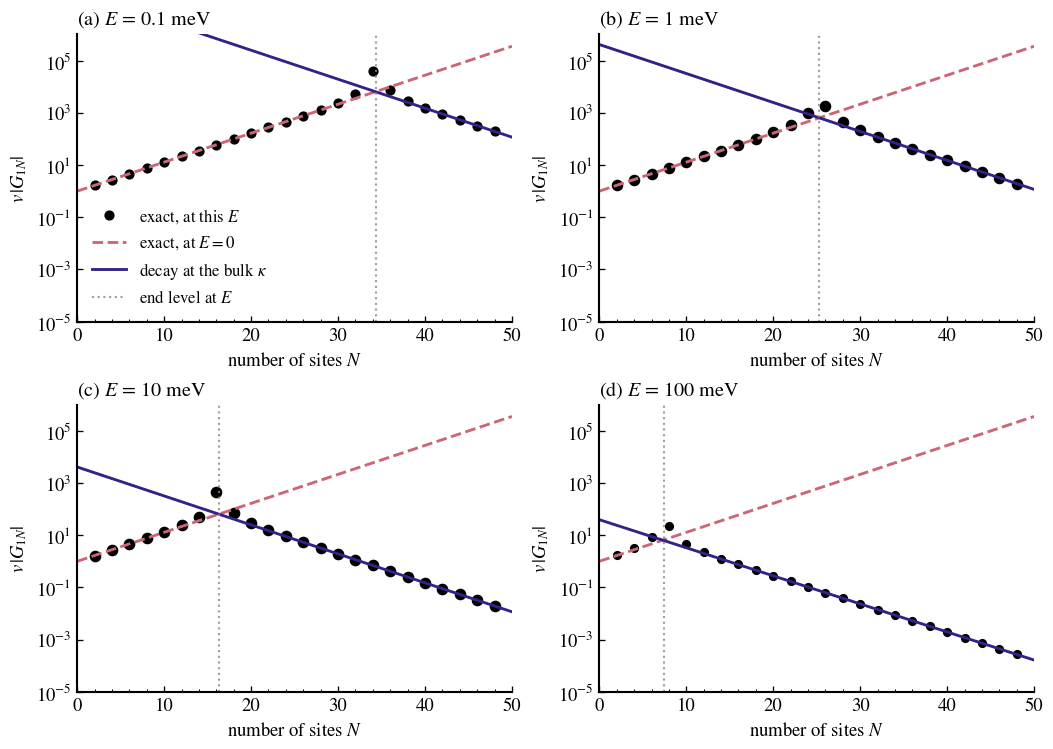

**Need.** A model chain has an even number of sites $N$, with alternating hoppings $w=0.6$ eV and $v=1$ eV, weak bonds at both ends. Choose $N$ so that at $E=1$ meV the end-to-end Green function $G_{1N}$ lies within 2% of the bulk decay line, while $v|G_{1N}|$ stays above 10. The chain is isolated, so no contacts broaden its levels.

**What sets the shortest length.** $G_{1N}$ is the product of the hoppings divided by the product of $E-E_\alpha$ over all levels $E_\alpha$. Two of these levels sit at the chain ends, at $\pm\varepsilon_N$, and contribute the factor $E^2-\varepsilon_N^2$ to the denominator. Since $\varepsilon_N$ shrinks as $e^{-\kappa N}$, with $\kappa=0.255$ per site, it passes $E$ at one length, $N^*$: the dotted line in (b).

Left of that line, the factor is close to $-\varepsilon_N^2$ and shrinks as $e^{-2\kappa N}$. Dividing the bulk decay $e^{-\kappa N}$ by it gives $e^{+\kappa N}$, the rising dots. Right of it, the factor settles at $E^2$ and the bulk slope returns. The remaining excess over the blue line is

$$\frac{1}{1-0.6^{\,N-N^*}}-1 .$$

For 2%, this requires $N-N^*\ge 7.7$. Read $N^*$ in (b), add 7.7 and round up to an even number: the shortest chain has 34 sites.

**What sets the longest.** Follow the dots in (b) down to $10^1$. They reach this floor just beyond $N=40$.

**Choice: $N=36$.** The excess is about 0.4%, and the dot stands roughly four times above the floor.

**Margin in energy.** From (b) to (c), $E$ rises tenfold and the blue line drops a hundredfold, as $1/E^2$. Doubling $E$ therefore uses up nearly all the spare height. Halving $E$ quadruples the excess, to about 1.7%. The design tolerates about a factor of two in energy either way.